# Solution key: roughness left by incomplete removal cycles

## Question

A basal surface of 2H-MoS₂ is etched by layer removal in $N$ cycles. Divide the surface into sites of equal area and use these premises:

- In each cycle a site loses one layer of height $d$ with probability $p$, and otherwise loses nothing.
- The outcomes are mutually independent, both between sites and between cycles.
- The surface is flat at the start, and the film is at least $N$ layers thick, so that no site runs out of material.

Depth is counted positive downwards from the initial surface. The roughness $\sigma$ is the root-mean-square deviation of the depth from its mean, taken over a very large number of sites.

(a) Find the mean depth $D$ and the roughness $\sigma$ after $N$ cycles.
(b) Find the $p$ that makes $\sigma$ largest at fixed $N$.
(c) Evaluate $D$ and $\sigma$ for 95 percent completion per cycle, $p=$ 0.95, and $N=$ 20 cycles.

**Datum.** The lattice constant is $c=$ 12.294 Å at 300 K (compiled value, arXiv:1605.07067). The 2H cell holds two layers along $c$, so $d=c/2=$ 0.6147 nm.

## Wrong attempt

**This attempt is wrong. Its line W3 is false, and so is everything drawn from that line.**

> **W1.** Let $x=1$ if the site loses a layer in a cycle and $x=0$ if it does not. Then $\langle x\rangle=p$ and $\langle x^2\rangle=p$, so one cycle gives a roughness $d\sqrt{p(1-p)}$.
>
> **W2.** Means add, so $D=Npd$.
>
> **W3 (false).** Every cycle contributes the same roughness, and the contributions add like the depths:
> $$\sigma_{\text{wrong}}=N\,d\sqrt{p(1-p)} .$$
>
> **W4 (false).** After 20 cycles the roughness is 2.68 nm. The ratio $\sigma_{\text{wrong}}/D=\sqrt{(1-p)/p}$ equals 0.229 and does not fall, however many cycles are run.

## The symptom

For $N=1$ the wrong formula agrees with W1, so a test with one cycle does not reveal the slip. Two cycles do. Let $n$ be the number of layers a site has lost:

| $n$ | probability after two cycles |
|---|---|
| 0 | $(1-p)^2$ |
| 1 | $2p(1-p)$ |
| 2 | $p^2$ |

The mean is $\langle n\rangle=2p$ and the mean square is $\langle n^2\rangle=2p(1-p)+4p^2$. The variance is therefore
$$\langle n^2\rangle-\langle n\rangle^2=2p(1-p),$$
whereas W3 gives $4p(1-p)$, twice as much.

For general $N$ the symptom can be read from the shape of the surface. Every site has $0\le n\le N$, hence $n(N-n)\ge 0$. Averaging this gives $\langle n^2\rangle\le N\langle n\rangle$, and with $\langle n\rangle=Np$
$$\langle n^2\rangle-\langle n\rangle^2\le N\cdot Np-(Np)^2=N^2p(1-p).$$

The right-hand side is the variance claimed by W3, in units of $d^2$. The attempt thus claims the largest variance that any distribution with this mean can have. Equality requires $n(N-n)=0$ with probability one: each site has lost either all $N$ layers or none.

In the setting of part (c), such a surface would have 5 percent of its sites untouched after 20 cycles. Under the stated premises the untouched fraction is $(1-p)^N$, which is 9.54 × 10⁻²⁷. The fraction of sites at intermediate depths is $1-p^N-(1-p)^N$, which is 0.642, while W3 leaves room for none.

## The faulty line

The fault is in W3: it adds root-mean-square values where mean squares have to be combined. Write $\delta_k=x_k-p$ for the deviation of cycle $k$ at one site. The deviation of the layer count is $\sum_k\delta_k$, and its mean square is
$$\Big\langle\Big(\sum_{k=1}^N\delta_k\Big)^2\Big\rangle=\sum_{k=1}^N\langle\delta_k^2\rangle+2\sum_{j<k}\langle\delta_j\delta_k\rangle .$$

The first sum is $Np(1-p)$. The second runs over $N(N-1)/2$ pairs. By the Cauchy–Schwarz inequality, each pair average is at most $p(1-p)$. To reach the total $N^2p(1-p)$ of W3, every pair average must equal this upper bound:
$$Np(1-p)+N(N-1)p(1-p)=N^2p(1-p).$$

That happens when $\delta_j=\delta_k$ with probability one, so that each site repeats in every cycle what it did in the first. This contradicts the premise of independent cycles.

## Mended derivation

**Step 1: one cycle [2 marks].** Since $x_k$ takes the values 0 and 1, $x_k^2=x_k$. Hence
$$\langle x_k\rangle=p,\qquad \langle\delta_k^2\rangle=p-p^2=p(1-p).$$

**Step 2: $N$ cycles [3 marks].** The depth of a site is $z=d\sum_k x_k$, with mean
$$D=Npd .$$
For $j\ne k$, independence gives $\langle\delta_j\delta_k\rangle=\langle\delta_j\rangle\langle\delta_k\rangle=0$. The pair terms vanish and the variances add:
$$\sigma^2=N d^2p(1-p),\qquad \boxed{\sigma=d\sqrt{Np(1-p)}} .$$
At fixed $p$ the roughness grows as $\sqrt N$. Relative to the depth it falls:
$$\frac{\sigma}{D}=\sqrt{\frac{1-p}{Np}} .$$

**Step 3: from one site to the surface [2 marks].** The variance in step 2 belongs to the possible histories of one site. A surface of $M$ sites has the mean depth $\bar z=\frac1M\sum_i z_i$ and the mean-square roughness
$$w^2=\frac1M\sum_{i=1}^M(z_i-\bar z)^2=\frac1M\sum_{i=1}^M(z_i-D)^2-(\bar z-D)^2 .$$
The sites are independent, so $\langle(\bar z-D)^2\rangle=\sigma^2/M$ and
$$\langle w^2\rangle=\sigma^2\Big(1-\frac1M\Big).$$
For $M\to\infty$ this tends to $\sigma^2$. By the law of large numbers, $w^2$ itself also tends to $\sigma^2$ with probability one, because the $z_i$ are independent, identically distributed and bounded.

**Step 4: the largest roughness [2 marks].** Completing the square gives
$$p(1-p)=\tfrac14-\big(p-\tfrac12\big)^2 .$$
At fixed $N$ the roughness is largest at $p=1/2$, where $\sigma=\tfrac12 d\sqrt N$. It vanishes at $p=0$, where nothing is removed, and at $p=1$, where each cycle removes one complete layer.

The condition of fixed $N$ matters. If the mean depth $D$ is held fixed instead, then $N=D/(pd)$ and
$$\sigma=\sqrt{D\,d\,(1-p)},$$
which decreases steadily as $p$ rises. Here $p$ is restricted to values for which $N$ is a whole number.

**Step 5: values [3 marks].** For $p=$ 0.95 and $N=$ 20:

- mean depth $D=$ 11.7 nm;
- roughness $\sigma=$ 0.599 nm, or 0.975 layer heights;
- relative roughness $\sigma/D=$ 0.0513.

At the same $N$, a completion of $p=1/2$ would give 1.37 nm.

**Check by counting.** A site that misses $j$ of the $N$ removals lies $j$ layers above the deepest possible level. The fraction of such sites is
$$f_j=\binom{N}{j}p^{N-j}(1-p)^j .$$

| missed removals $j$ | fraction of sites |
|---|---|
| 0 | 0.358 |
| 1 | 0.377 |
| 2 | 0.189 |
| 3 | 0.0596 |
| 4 or more | 0.0159 |

Summing $(j-N(1-p))^2f_j$ over all $j$ from 0 to $N$, taking the square root and multiplying by $d$ gives 0.599 nm, in agreement with step 5.

## Size of the error

Dividing the wrong result by the right one gives
$$\frac{\sigma_{\text{wrong}}}{\sigma}=\sqrt N ,$$
independent of $p$ and $d$ for $0<p<1$. After 20 cycles the factor is 4.47: the wrong attempt gives 2.68 nm instead of 0.599 nm, an excess of 2.08 nm. The mean depth is unaffected, because W2 is correct.

The error grows with the number of cycles. At the same completion:

| cycles $N$ | mean depth (nm) | wrong roughness (nm) | correct roughness (nm) | factor |
|---|---|---|---|---|
| 5 | 2.92 | 0.670 | 0.300 | 2.24 |
| 20 | 11.7 | 2.68 | 0.599 | 4.47 |
| 80 | 46.7 | 10.7 | 1.20 | 8.94 |

From each row to the next, $N$ is multiplied by four. The correct roughness doubles, while the wrong one is multiplied by four.

The slip also distorts the cost of a further cycle. According to W3 each cycle adds 0.134 nm of roughness. According to the correct law, cycle number 20 adds
$$d\sqrt{p(1-p)}\,\big(\sqrt N-\sqrt{N-1}\big),$$
which is 0.0152 nm.

Finally, suppose the roughness must not exceed one layer height. The correct condition $Np(1-p)\le 1$ permits 21 cycles. The wrong condition $N\sqrt{p(1-p)}\le 1$ permits 4. Under the stated premises, the slip would stop the etch at a mean depth of 2.34 nm, although the limit allows 12.3 nm.

The wrong roughness and the correct one are plotted against the number of cycles for $p=$ 0.95, on logarithmic axes, with the limit of one layer height marked. They coincide at $N=1$, but from there the wrong line rises with twice the slope. It exceeds the limit after more than 4 cycles, the correct line only after more than 21.

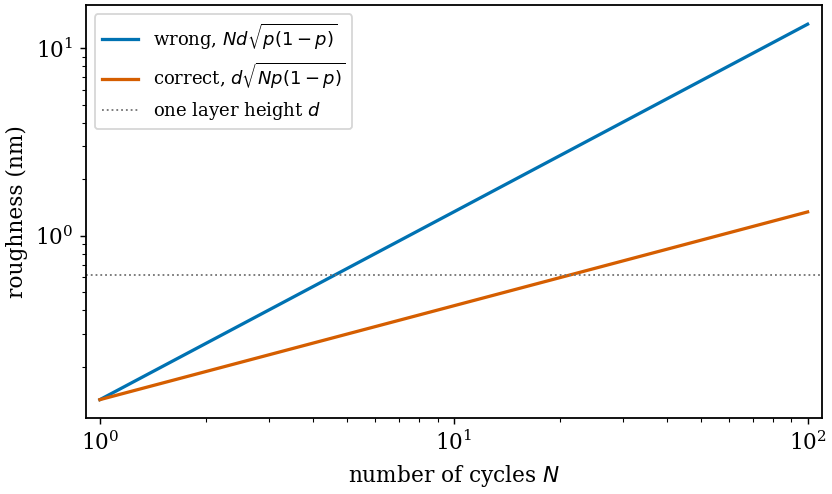

